# SET voltage under a linear voltage sweep

**Student:** A gap switch closes when a silver filament touches the counter electrode. Why should the closing voltage depend on how fast I sweep, instead of being a fixed property of the device?

**Lecturer:** Closing requires a certain length to be grown, growth takes time, and a sweep ties time to voltage. To turn that into a law we need premises.

1. **Geometry.** At time $t=0$ a silver seed sits on the Ag$_2$S surface, and its tip is a distance $L$ from the counter electrode. The tip advances along a straight line. Its advance $x(t)$ is treated as continuous, with $x(0)=0$, and SET is the moment when $x=L$.
2. **Drive.** The voltage $V$ is counted from the value at which deposition and dissolution balance, and positive $V$ favours deposition. All of $V$ acts on one reaction at the tip, which turns an ion of charge $ze$ into a silver atom. Ion transport, electron supply and the reaction at the other end take no share of $V$.
3. **Kinetics.** Deposition and dissolution are thermally activated at a fixed temperature $T$. Their rates follow the instantaneous voltage, and their prefactors depend neither on $V$ nor on the remaining gap.
4. **Sweep.** The voltage is $V=st$ with a constant rate $s>0$.

Here $e>0$ is the elementary charge, $k$ is Boltzmann's constant and $\ln$ is the natural logarithm.

**Student:** The remaining gap shrinks while the filament grows. What if the rates do depend on it?

**Lecturer:** Suppose both prefactors carry the same positive factor $f(x)$. Then $dx/dt=f(x)\,v(V)$, where $v(V)$ is the speed at $f=1$. Dividing by $f$ and integrating up to the moment of contact gives

$$\int_0^L\frac{dx}{f(x)}=\int_0^{t_{\rm set}}v(st)\,dt .$$

The left side is a fixed length. It replaces $L$, and the dependence on sweep rate keeps its form. Premise 3 sets $f=1$, so that this length is $L$ itself.

## The speed of the tip

**Student:** Then I need $v(V)$. May I write $v=v_0\exp(V/V_0)$ and start integrating?

**Lecturer:** Let us first derive what the premises allow. At $V=0$ deposition and dissolution balance, so both occur at the same rate $k_0$ per site. A voltage $V$ lowers the energy of the deposited state, relative to the ion before transfer, by $zeV$. As a further premise, let the top of the barrier fall by the fraction $\alpha$ of this amount, with $\alpha$ constant and $0<\alpha<1$.

The barrier for deposition is the top minus the initial state, so it falls by $\alpha zeV$. The barrier for dissolution is the top minus the deposited state. The top falls by $\alpha zeV$ and the deposited state by $zeV$, so this barrier rises by $(1-\alpha)zeV$. The two activated rates are therefore

$$k_{\rm dep}=k_0\,e^{\alpha zeV/kT},\qquad k_{\rm dis}=k_0\,e^{-(1-\alpha)zeV/kT}.$$

**Student:** How do I know that the two exponents fit together?

**Lecturer:** Take the ratio. It is

$$\frac{k_{\rm dep}}{k_{\rm dis}}=e^{[\alpha+(1-\alpha)]zeV/kT}=e^{zeV/kT},$$

which is the Boltzmann factor of the energy difference $zeV$, as detailed balance demands. The fraction $\alpha$ drops out of the ratio because it describes the barrier and not the end states.

Let each net deposition per site advance the tip by a mean length $b$. With $v_0=bk_0$ and the two voltages

$$V_0=\frac{kT}{\alpha ze},\qquad V_1=\frac{kT}{(1-\alpha)ze},$$

the speed is

$$v(V)=b\,(k_{\rm dep}-k_{\rm dis})=v_0\left(e^{V/V_0}-e^{-V/V_1}\right).$$

This is the Butler–Volmer law written as a speed. It gives $v(0)=0$, and $v_0$ is the exchange speed: the speed that deposition alone would give at balance.

**Student:** At the very start, is there any silver to dissolve? If not, the second term should be missing.

**Lecturer:** Premise 1 provides the seed, so dissolution is possible from $t=0$. For $V>0$ the first exponential exceeds 1 and the second is below 1. The net speed is then positive, and the tip never retreats behind its starting point during the sweep.

## From speed to SET voltage

**Student:** Now a shortcut. Can I multiply the speed at SET by the elapsed time $V_{\rm set}/s$ and equate the product to $L$?

**Lecturer:** The derivative

$$v'(V)=v_0\left(\frac{e^{V/V_0}}{V_0}+\frac{e^{-V/V_1}}{V_1}\right)$$

is positive, so the tip was slower at every earlier moment. Your product overstates the distance covered, and the voltage you would find is too low. We have to integrate.

Since $V=st$, we have $dt=dV/s$, and the condition $x=L$ becomes

$$L=\int_0^{t_{\rm set}}v(st)\,dt=\frac1s\int_0^{V_{\rm set}}v(V)\,dV .$$

The two exponentials integrate separately:

$$\int_0^{V_{\rm set}}e^{V/V_0}dV=V_0\left(e^{V_{\rm set}/V_0}-1\right),\qquad \int_0^{V_{\rm set}}e^{-V/V_1}dV=V_1\left(1-e^{-V_{\rm set}/V_1}\right).$$

Hence

$$sL=v_0\left[V_0\left(e^{V_{\rm set}/V_0}-1\right)-V_1\left(1-e^{-V_{\rm set}/V_1}\right)\right].$$

This is the sweep-rate law for any $\alpha$ between 0 and 1.

**Student:** It is implicit. Could it have two solutions, or none?

**Lecturer:** Call the right side $F(V_{\rm set})$. It is the integral of $v$, so $F(0)=0$ and $F'(V)=v(V)>0$ for $V>0$. It also grows without bound, because its first exponential does. A continuous function that rises steadily from zero to infinity takes each positive value $sL$ once. There is one SET voltage for each sweep rate, and it rises with the rate.

## Fast sweeps

**Student:** I still want a logarithm. Where is it?

**Lecturer:** Measure the sweep rate by the pure number

$$r=\frac{sL}{v_0V_0}.$$

Divide the law by $v_0V_0$, use $V_1/V_0=\alpha/(1-\alpha)$, and solve for the growing exponential:

$$e^{V_{\rm set}/V_0}=1+r+\frac{\alpha}{1-\alpha}\left(1-e^{-V_{\rm set}/V_1}\right).$$

The last bracket lies between 0 and 1 for any positive $V_{\rm set}$. Replace it by these two bounds, note that $1+\alpha/(1-\alpha)=1/(1-\alpha)$, and take logarithms:

$$V_0\ln(1+r)<V_{\rm set}<V_0\ln\!\left(r+\frac1{1-\alpha}\right).$$

Subtract $V_0\ln r$ from all three members. As $r\to\infty$ both outer members go to zero, so

$$V_{\rm set}-V_0\ln\frac{sL}{v_0V_0}\;\to\;0 .$$

At fixed $L$, $v_0$, $T$, $z$ and $\alpha$, a tenfold faster sweep then raises the SET voltage by an amount that tends to $V_0\ln 10$.

**Student:** The lower bound is what my one-way speed would have given, isn't it?

**Lecturer:** Yes. With $v=v_0e^{V/V_0}$ the travel condition reads $sL=v_0V_0(e^{V/V_0}-1)$, and its solution is

$$V_{\text{one-way}}=V_0\ln\!\left(1+\frac{sL}{v_0V_0}\right).$$

It shares the fast limit, since it also approaches $V_0\ln r$. At every finite rate it lies below $V_{\rm set}$, because it leaves out the dissolution that slows the tip.

## Slow sweeps

**Student:** If the two agree for fast sweeps, why carry the second exponential at all?

**Lecturer:** Let $s$ go to zero in the one-way formula. Since $\ln(1+r)/r\to1$, its SET voltage approaches $V_0r=sL/v_0$, and its SET time approaches $L/v_0$. The switch would close in a finite time while the voltage stays arbitrarily close to zero. That contradicts premise 2, by which deposition and dissolution balance at $V=0$.

**Student:** And the full law avoids this?

**Lecturer:** Expand $F$ about zero. We have $F(0)=0$ and $F'(0)=v(0)=0$, so the first term that survives is quadratic. Its coefficient follows from

$$F''(0)=v'(0)=v_0\left(\frac1{V_0}+\frac1{V_1}\right)=v_0\,\frac{[\alpha+(1-\alpha)]ze}{kT}=\frac{v_0ze}{kT}.$$

As $s\to0$ the SET voltage also goes to zero, because $F$ rises steadily from $F(0)=0$. The quadratic term then determines the limit:

$$sL\simeq\frac{v_0ze}{2kT}\,V_{\rm set}^2,\qquad V_{\rm set}\simeq\sqrt{\frac{2kT\,sL}{ze\,v_0}},$$

where $\simeq$ means that the ratio of the two sides tends to 1. The SET time $V_{\rm set}/s$ grows as $s^{-1/2}$, without bound. An undriven switch stays open, as the balance requires.

**Student:** So for slow sweeps a decade in rate does not add a fixed voltage?

**Lecturer:** It multiplies the voltage by a factor that tends to $\sqrt{10}$. The fraction $\alpha$ has also disappeared from the slow limit. Near balance the net speed depends on the difference of the two exponents' slopes, and $\alpha$ cancels in that difference.

## A closed form for a symmetric barrier

**Student:** Can I have one formula that covers both ends?

**Lecturer:** Yes, if we assume $\alpha=1/2$. Then $V_1=V_0=2kT/(ze)$. Write $u=V_{\rm set}/V_0$ and divide the law by $v_0V_0$:

$$r=(e^u-1)-(1-e^{-u})=e^u+e^{-u}-2=\left(e^{u/2}-e^{-u/2}\right)^2=4\sinh^2\frac u2 .$$

Both $u$ and $r$ are positive, so we take the positive root, $\sinh(u/2)=\sqrt r/2$. Inverting gives

$$\boxed{V_{\rm set}=2V_0\,\operatorname{arsinh}\!\left(\frac12\sqrt{\frac{sL}{v_0V_0}}\right),\qquad V_0=\frac{2kT}{ze}}$$

**Student:** Let me test the ends. For small $r$, $\operatorname{arsinh}y\simeq y$ gives $V_0\sqrt r$. Is that the square root we had?

**Lecturer:** Insert $kT/(ze)=V_0/2$ into the slow limit. It becomes $\sqrt{V_0sL/v_0}$, which equals $V_0\sqrt r$. For large $r$, use $\operatorname{arsinh}y=\ln\!\left(y+\sqrt{y^2+1}\right)$ with $y=\sqrt r/2$. The argument of the logarithm approaches $2y=\sqrt r$ in ratio, so $V_{\rm set}$ approaches $2V_0\ln\sqrt r=V_0\ln r$. Both ends agree.

**Student:** How does the voltage per decade change between them?

**Lecturer:** Differentiate $u=2\operatorname{arsinh}(\sqrt r/2)$. The chain rule gives

$$\frac{du}{dr}=\frac{2}{\sqrt{1+r/4}}\cdot\frac{1}{4\sqrt r}=\frac{1}{\sqrt{r(r+4)}} .$$

Since $r$ is proportional to $s$, $d\ln s=dr/r$, and therefore

$$\frac{dV_{\rm set}}{d\log_{10}s}=V_0\ln10\;\sqrt{\frac{r}{r+4}} .$$

The square root is below 1 for every finite $r$ and tends to 1 as $r\to\infty$. In this model each decade adds less than $V_0\ln10$, and the added voltage approaches that value for fast sweeps.

**Student:** "Fast" compared with what?

**Lecturer:** Compared with the rate at which $r=1$, namely $s_*=v_0V_0/L$. At this rate the voltage rises by $V_0$ in the time $L/v_0$ that the exchange speed needs to cover the gap.

## A slow sweep across a narrow gap

**Student:** Then take an Ag/Ag$_2$S gap switch with a gap of 1 nm, swept at 1 mV/s. Which regime is it in?

**Lecturer:** That depends on the exchange speed, so we treat a model switch. Let the ion be Ag$^+$, so $z=1$, and let the temperature be 300 K. We assume an exchange speed $v_0$ of 0.1 nm/s and keep the assumed $\alpha$ = 0.5. The voltages below are results of this model.

The characteristic voltage and the crossover rate are

- $V_0=2kT/e$ = 51.7 mV,
- $s_*=v_0V_0/L$ = 5.17 mV/s.

The sweep is slower than $s_*$, with $r=s/s_*$ = 0.193. The closed form gives

$$V_{\rm set}=2V_0\operatorname{arsinh}\frac{\sqrt r}{2},$$

which is **22.6 mV**, reached after 22.6 s.

**Student:** And if I had used the one-way formula?

**Lecturer:** It would give 9.14 mV. That is less than half the value of the full law, so the dissolution term matters at this sweep rate.

The plot below shows the SET voltage against the sweep rate for this model switch, with $z=1$, a gap of 1 nm, an exchange speed of 0.1 nm/s, a temperature of 300 K and $\alpha$ = 0.5 held fixed. Well below $s_*$ the full law follows the square root of the slow limit, and the one-way formula falls ever further below it. Well above $s_*$ the full law and the one-way formula run together, while the square root lies too high.

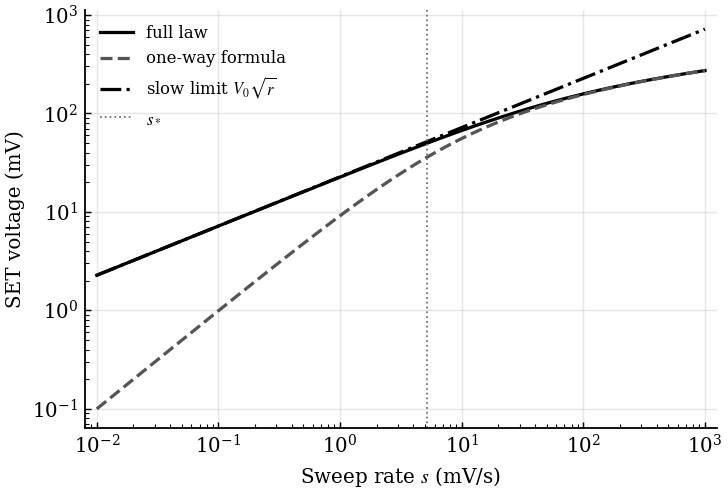

**Student:** Suppose I sweep ten times faster. Do I gain $V_0\ln10$?

**Lecturer:** In this model $V_0\ln10$ is 119 mV. Replacing $r$ by $10r$ in the closed form raises the SET voltage to 67.1 mV, a gain of 44.5 mV. The gain is less than half of $V_0\ln10$.